# Three-band model of an NiO₂ plane: the constant-energy contour and its one-band parameters

A square metal–oxygen plane with three orbitals per cell has constant-energy contours of the same form as a one-band model with nearest-neighbour hopping $t$ and diagonal hopping $t'$. This tutorial derives that result twice, first from a determinant in reciprocal space and then from difference equations in real space. It applies the result to a model of the NiO₂ plane in NdNiO₂, using the Hamiltonian of the three-band CuO₂ model with a larger charge-transfer energy.

## Model and conventions

The model plane has Ni on a square lattice and one O at the middle of each Ni–Ni bond. The lattice constant is the unit of length, so $k_x$ and $k_y$ are pure numbers. Each cell contributes three orthonormal orbitals:

- Ni $d_{x^2-y^2}$, with energy $\varepsilon_d$;
- O $p_x$ on the bond along $x$, with energy $\varepsilon_p$;
- O $p_y$ on the bond along $y$, with energy $\varepsilon_p$.

The electrons are independent, and Nd orbitals are left out. The hoppings $t_{pd}>0$ and $t_{pp}>0$ connect nearest Ni–O and O–O pairs. The positive lobes of $p_x$ and $p_y$ point along $+x$ and $+y$; those of $d_{x^2-y^2}$ point along $\pm x$. The matrix elements then have these signs:

| Pair | Matrix element |
|---|---|
| Ni at $\mathbf R$, $p_x$ at $\mathbf R\pm\hat x/2$ | $\pm t_{pd}$ |
| Ni at $\mathbf R$, $p_y$ at $\mathbf R\pm\hat y/2$ | $\mp t_{pd}$ |
| $p_x$ at $\mathbf r$, $p_y$ at $\mathbf r+(\sigma\hat x+\tau\hat y)/2$, with $\sigma,\tau=\pm1$ | $\sigma\tau\,t_{pp}$ |

The following abbreviations are used:

$$x=\sin^2\frac{k_x}{2},\quad y=\sin^2\frac{k_y}{2},\quad D=E-\varepsilon_p,\quad U=E-\varepsilon_d,\quad \Delta=\varepsilon_d-\varepsilon_p,$$

$$\alpha=t_{pd}^2D,\qquad \beta=t_{pp}\left(2t_{pd}^2+t_{pp}U\right).$$

Here $\Delta>0$ is the charge-transfer energy of the model. The one-band convention is

$$E=\varepsilon_0-2t(\cos k_x+\cos k_y)-4t'\cos k_x\cos k_y .$$

**Result.** The energies obey

$$U\left(D^2-16t_{pp}^2xy\right)=4t_{pd}^2\left[D(x+y)+8t_{pp}xy\right].$$

At fixed $E$ with $D\neq0$, this is the one-band equation with

$$t=\frac{\alpha+2\beta}{D^2},\qquad t'=-\frac{\beta}{D^2},\qquad \varepsilon_0=\varepsilon_d+\frac{4(\alpha+\beta)}{D^2}.$$

To first order in $t_{pp}$ at fixed $E$,

$$t=\frac{t_{pd}^2}{D}+\frac{4t_{pd}^2t_{pp}}{D^2},\qquad t'=-\frac{2t_{pd}^2t_{pp}}{D^2}.$$

## Route 1: determinant in reciprocal space

**Step 1: build the Bloch matrix.** For each orbital type, form a Bloch sum with phase $e^{i\mathbf k\cdot\mathbf r}$, where $\mathbf r$ is the position of the orbital itself. The Ni–$p_x$ element is

$$t_{pd}\left(e^{ik_x/2}-e^{-ik_x/2}\right)=2i\,t_{pd}\sin\frac{k_x}{2}.$$

The Ni–$p_y$ element is likewise $-2i\,t_{pd}\sin(k_y/2)$. The four O–O terms give

$$t_{pp}\left(2i\sin\frac{k_x}{2}\right)\left(2i\sin\frac{k_y}{2}\right)=-4t_{pp}\sin\frac{k_x}{2}\sin\frac{k_y}{2}.$$

Multiplying the Ni Bloch sum by $i$ removes the imaginary units and leaves the energies unchanged. With $s_x=\sin(k_x/2)$ and $s_y=\sin(k_y/2)$,

$$H(\mathbf k)=\begin{pmatrix}\varepsilon_d&2t_{pd}s_x&-2t_{pd}s_y\\2t_{pd}s_x&\varepsilon_p&-4t_{pp}s_xs_y\\-2t_{pd}s_y&-4t_{pp}s_xs_y&\varepsilon_p\end{pmatrix}.$$

**Step 2: expand the determinant.** An energy $E$ occurs at $\mathbf k$ if and only if $\det[E-H(\mathbf k)]=0$. The contributions are:

- the diagonal product, $UD^2$;
- the O–O pair, $-16t_{pp}^2U\,xy$;
- the two Ni–O pairs, $-4t_{pd}^2D(x+y)$;
- the two cyclic products, each $-16t_{pd}^2t_{pp}\,xy$.

Their sum is

$$U\left(D^2-16t_{pp}^2xy\right)-4t_{pd}^2\left[D(x+y)+8t_{pp}xy\right]=0,$$

which is the stated energy equation.

**Step 3: collect the momentum dependence.** Move the term with $t_{pp}^2$ to the right:

$$UD^2=4\alpha(x+y)+16\beta\,xy .$$

At fixed $E$, both $\alpha$ and $\beta$ are constants. The half-angle formulas give

$$x+y=1-\frac{\cos k_x+\cos k_y}{2},$$

$$xy=\frac{1-(\cos k_x+\cos k_y)+\cos k_x\cos k_y}{4}.$$

Substitution yields

$$UD^2=4(\alpha+\beta)-2(\alpha+2\beta)(\cos k_x+\cos k_y)+4\beta\cos k_x\cos k_y .$$

Every contour on which $\alpha$ and $\beta$ do not both vanish therefore has the $t$–$t'$ form. This holds for all three bands. If both coefficients vanish, the equation contains no momentum and defines no contour line.

**Step 4: read off the parameters.** For $D\neq0$, divide by $D^2$ and add $\varepsilon_d$. The left side becomes $E$. Comparison with the one-band convention gives the stated $\varepsilon_0$, $t$ and $t'$.

**Step 5: expand in the O–O hopping.** With $E$ held fixed, $\beta=2t_{pd}^2t_{pp}+O(t_{pp}^2)$. Inserting the linear term gives the first-order formulas. Their factors 4 and 2 come from $2\beta$ and $\beta$.

## Route 2: elimination of oxygen in real space

This route uses no determinant. It treats energies $E\ge\varepsilon_d$ and assumes $\Delta>4t_{pp}$, so that $D\ge\Delta>4t_{pp}$.

**Step 1: write the amplitude equations.** Let $d(\mathbf R)$, $a(\mathbf r)$ and $b(\mathbf r)$ be the amplitudes on Ni, $p_x$ and $p_y$. Define the centred difference

$$(\delta_xf)(\mathbf r)=f(\mathbf r+\hat x/2)-f(\mathbf r-\hat x/2),$$

and define $\delta_y$ in the same way. The sign table turns the Schrödinger equation into

$$Ud=t_{pd}(\delta_xa-\delta_yb),$$

$$Da=-t_{pd}\delta_xd+t_{pp}\delta_x\delta_yb,$$

$$Db=t_{pd}\delta_yd+t_{pp}\delta_x\delta_ya .$$

In the second equation, the Ni at $\mathbf r-\hat x/2$ enters with $+t_{pd}$ and the Ni at $\mathbf r+\hat x/2$ with $-t_{pd}$, which gives $-t_{pd}\delta_xd$.

**Step 2: eliminate the oxygen amplitudes.** The differences are built from lattice shifts and commute. Set $L=D^2-t_{pp}^2\delta_x^2\delta_y^2$. Multiply the second equation by $D$ and insert the third:

$$La=-t_{pd}D\,\delta_xd+t_{pd}t_{pp}\,\delta_x\delta_y^2d .$$

Exchanging the roles of the two oxygen equations gives

$$Lb=t_{pd}D\,\delta_yd-t_{pd}t_{pp}\,\delta_x^2\delta_yd .$$

Now apply $L$ to the Ni equation:

$$ULd=t_{pd}^2\left[-D(\delta_x^2+\delta_y^2)+2t_{pp}\delta_x^2\delta_y^2\right]d .$$

**Step 3: check that no solution is gained or lost.** On a plane wave, $\delta_x^2$ multiplies by $2\cos k_x-2=-4x$, and $\delta_y^2$ multiplies by $-4y$. Hence $L$ multiplies by $D^2-16t_{pp}^2xy$. This number is positive because $D>4t_{pp}$ and $xy\le1$. The elimination can therefore be reversed. A state with $d=0$ would have $La=Lb=0$, hence $a=b=0$, so no state is missed. Inserting the plane-wave factors in the last equation of Step 2 gives the stated energy equation.

**Step 4: read the Ni equation as a one-band lattice.** Let $\mathcal N d$ be the sum of $d$ over the four nearest Ni neighbours and $\mathcal G d$ the sum over the four diagonal neighbours. Writing out the second differences gives

$$\delta_x^2+\delta_y^2=\mathcal N-4,\qquad \delta_x^2\delta_y^2=\mathcal G-2\mathcal N+4 .$$

The Ni equation becomes

$$UD^2d=4(\alpha+\beta)d-(\alpha+2\beta)\mathcal Nd+\beta\,\mathcal Gd .$$

Division by $D^2$ produces

$$Ed=\varepsilon_0d-t\,\mathcal Nd-t'\,\mathcal Gd,$$

with the stated parameters. No neighbour beyond the diagonal one occurs. On a plane wave, $\mathcal N$ gives $2(\cos k_x+\cos k_y)$ and $\mathcal G$ gives $4\cos k_x\cos k_y$, so the contour has the $t$–$t'$ form.

**Step 5: obtain the first order by counting paths.** Solving the oxygen equations by iteration assigns a factor $1/D$ to each visited O site. A path Ni–O–Ni to a nearest neighbour contributes $-t_{pd}^2/D$. A path Ni–O–O–Ni contributes $\pm t_{pd}^2t_{pp}/D^2$, with these counts:

| End point | Paths per end point | Sign |
|---|---:|:---:|
| Starting Ni | 8 | $+$ |
| Each nearest Ni | 4 | $-$ |
| Each diagonal Ni | 2 | $+$ |

For the diagonal end point $\mathbf R+\hat x+\hat y$, one path starts through $p_x$ and the other through $p_y$. Their sign products are $(+)(+)(+)$ and $(-)(+)(-)$, both positive. Since the one-band matrix elements are $-t$ and $-t'$, the counts give

$$t=\frac{t_{pd}^2}{D}+\frac{4t_{pd}^2t_{pp}}{D^2},\qquad t'=-\frac{2t_{pd}^2t_{pp}}{D^2}.$$

## What each route assumes

Both routes assume a periodic plane, independent electrons, orthonormal orbitals, equal O energies and the listed hoppings.

| Question | Route 1 | Route 2 |
|---|---|---|
| Starting point | Bloch matrix | Amplitude equations on sites |
| Energy range | Every real $E$ | $E\ge\varepsilon_d$ |
| Condition on $t_{pp}$ | None for the energy equation | $\Delta>4t_{pp}$ |
| Division by $D^2$ | Needs $D\ne0$ | Allowed by the energy range |
| First-order step | Expansion at fixed $E$ | Paths with at most one O–O step |

Under the conditions of Route 2, energies $E>\varepsilon_d$ belong to the top band. The highest oxygen energy without Ni coupling is at most $\varepsilon_p+4t_{pp}<\varepsilon_d$, and Cauchy's interlacing theorem puts the second band no higher than that.

## What the parameters mean for the band slope

The parameters depend on $E$ through $D$ and $U$. A contour fixes the ratio $t'/t$, but it does not fix a common energy scale. Write the one-band equation as $E=\varepsilon(\mathbf k;E)$. Differentiation gives

$$\nabla_{\mathbf k}E=\frac{\nabla_{\mathbf k}\varepsilon|_E}{1-\partial\varepsilon/\partial E}.$$

For $t_{pp}=0$, $\varepsilon=\varepsilon_d+4t_{pd}^2(x+y)/D$, so $\partial\varepsilon/\partial E=-U/D$. The band slope is therefore the fixed-$D$ slope multiplied by $D/(D+U)$.

For the top band under the conditions of Route 2, an energy-independent form follows from an expansion in $t_{pd}$. Since $D=\Delta+U$ and, by the energy equation, $U$ is of order $t_{pd}^2$ in this band, $D$ can be replaced by $\Delta$ in the first-order formulas when terms of order $t_{pd}^4$ and $t_{pp}^2$ are dropped.

## Worked example: a larger charge-transfer energy

The model NiO₂ plane has assumed values $t_{pd}=$ 1.3 eV, $t_{pp}=$ 0.6 eV and $\Delta=$ 4.5 eV. A comparison plane has the same hoppings and a smaller assumed $\Delta=$ 3 eV. Both satisfy $\Delta>4t_{pp}$.

Choose the top-band contour through $(\pi,0)$, where $x=1$ and $y=0$. The energy equation reduces to $UD=4t_{pd}^2$. With $U=D-\Delta$, its positive root is

$$D=\frac{\Delta}{2}+\sqrt{\frac{\Delta^2}{4}+4t_{pd}^2}.$$

Let $q=t_{pp}/D$. Inserting $U=4t_{pd}^2/D$ into $\beta$ gives

$$t=\frac{t_{pd}^2}{D}(1+4q+8q^2),\qquad t'=-\frac{2t_{pd}^2t_{pp}}{D^2}(1+2q),$$

$$\frac{t'}{t}=-\frac{2q(1+2q)}{1+4q+8q^2}.$$

The contour itself is $x+y+8q(1+2q)xy=1$. On the diagonal, $x=y$, and the positive solution is $x=1/[2(1+2q)]$. The crossing point $(k_*,k_*)$ therefore obeys

$$\cos k_*=\frac{2q}{1+2q}.$$

| Quantity on the contour through $(\pi,0)$ | Model NiO₂ plane | Comparison plane |
|---|---:|---:|
| $D$ (eV) | 5.69 | 4.50 |
| $U$ (eV) | 1.19 | 1.50 |
| $t$, full formula (eV) | 0.449 | 0.629 |
| $t$, first order (eV) | 0.422 | 0.576 |
| $t'$, full formula (eV) | −0.0759 | −0.127 |
| $t'$, first order (eV) | −0.0627 | −0.100 |
| $t'/t$, full formula | −0.169 | −0.202 |
| $k_*/\pi$ | 0.444 | 0.433 |

The trend with $\Delta$ follows from the formulas. The magnitude of $t'/t$ has the derivative

$$\frac{d}{dq}\left|\frac{t'}{t}\right|=\frac{2(1+4q)}{(1+4q+8q^2)^2}>0 .$$

At fixed hoppings, a larger $\Delta$ raises $D$ and lowers $q$. It therefore reduces $|t'/t|$ and moves $k_*$ towards $\pi/2$, the value for $t_{pp}=0$. On this contour, the larger charge-transfer energy brings the model plane closer to a one-band lattice with nearest-neighbour hopping alone.

The full formula gives a larger $|t'/t|$ than the ratio of the first-order parameters throughout the plotted range, and the gap narrows as $\Delta$ grows. Both curves are for the top-band contour through $(\pi,0)$, with $t_{pd}=$ 1.3 eV and $t_{pp}=$ 0.6 eV held fixed. They fall with increasing $\Delta$, and the vertical lines mark the two planes of the table.

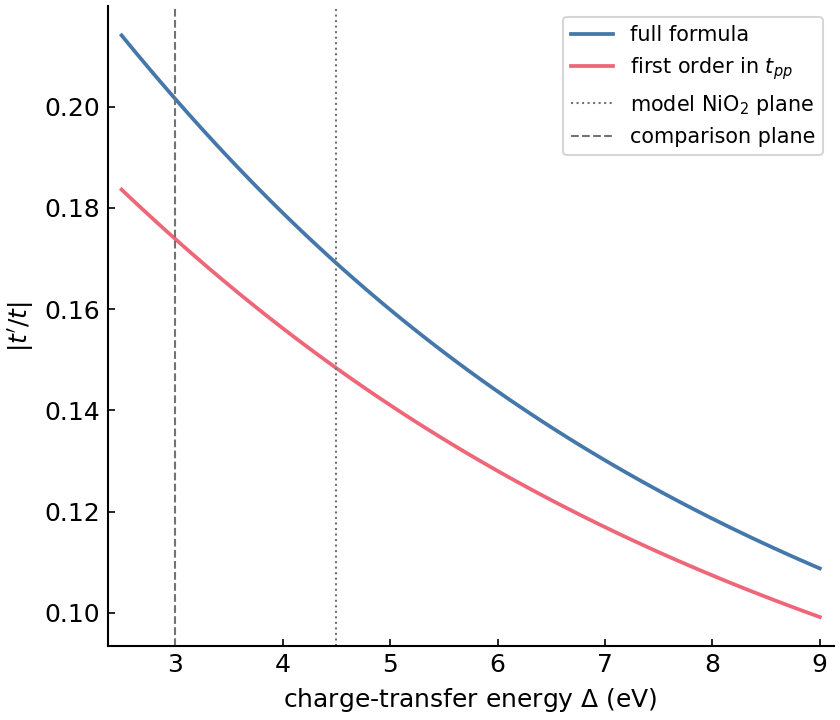

